# Does bending stop mattering once the ripple grows?

No. You took the notch near 450 nm as the place beyond which bending can be ignored. It only marks where the two effects are equal: the axis shows the size of the rate, so a perfect balance plunges towards zero on the log scale. Bending still takes a large share of the growth well to the right of it.

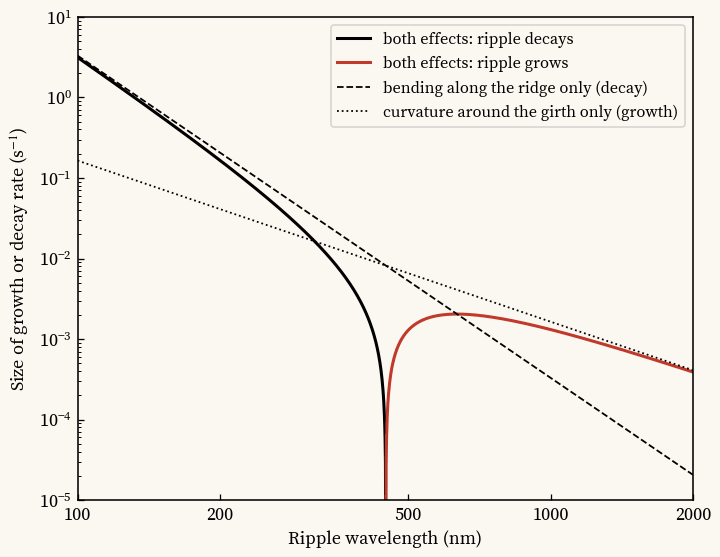

Look at where the dashed line cuts the red curve. The red curve is girth minus bending, and there it equals bending alone. So girth must be twice bending: half of the growth that the girth effect would give is being cancelled.

That crossing also sits at the top of the red curve, and the slopes tell you why. Bending falls as $1/\lambda^4$ and girth as $1/\lambda^2$, where $\lambda$ is the ripple wavelength. Make $\lambda$ 1% longer and bending loses about 4%, girth about 2%. With girth twice as large, the two losses are equal, so their difference stops changing. The fastest-growing ripple is therefore one for which bending is anything but negligible.

For the whole range, use the ratio of the two effects. It changes as $\lambda^2$, so a factor of 10 between them needs a factor of $\sqrt{10}\approx3.2$ in wavelength, counted from the notch:

- **Below about 140 nm:** girth is less than a tenth of bending. Ripples decay almost as if the ridge were flat.
- **About 140 to 1400 nm:** keep both.
- **Above about 1400 nm:** bending is less than a tenth of girth. See how closely the red curve follows the dotted line there.

These curves are small-ripple theory for a model copper ridge, a half-cylinder of radius 71 nm at 673 K, reshaped by atoms diffusing over its surface. The diffusivity is a rough value, so the rates could be well off. But it multiplies both effects equally: changing it slides every curve up or down together and leaves these wavelength limits where they are.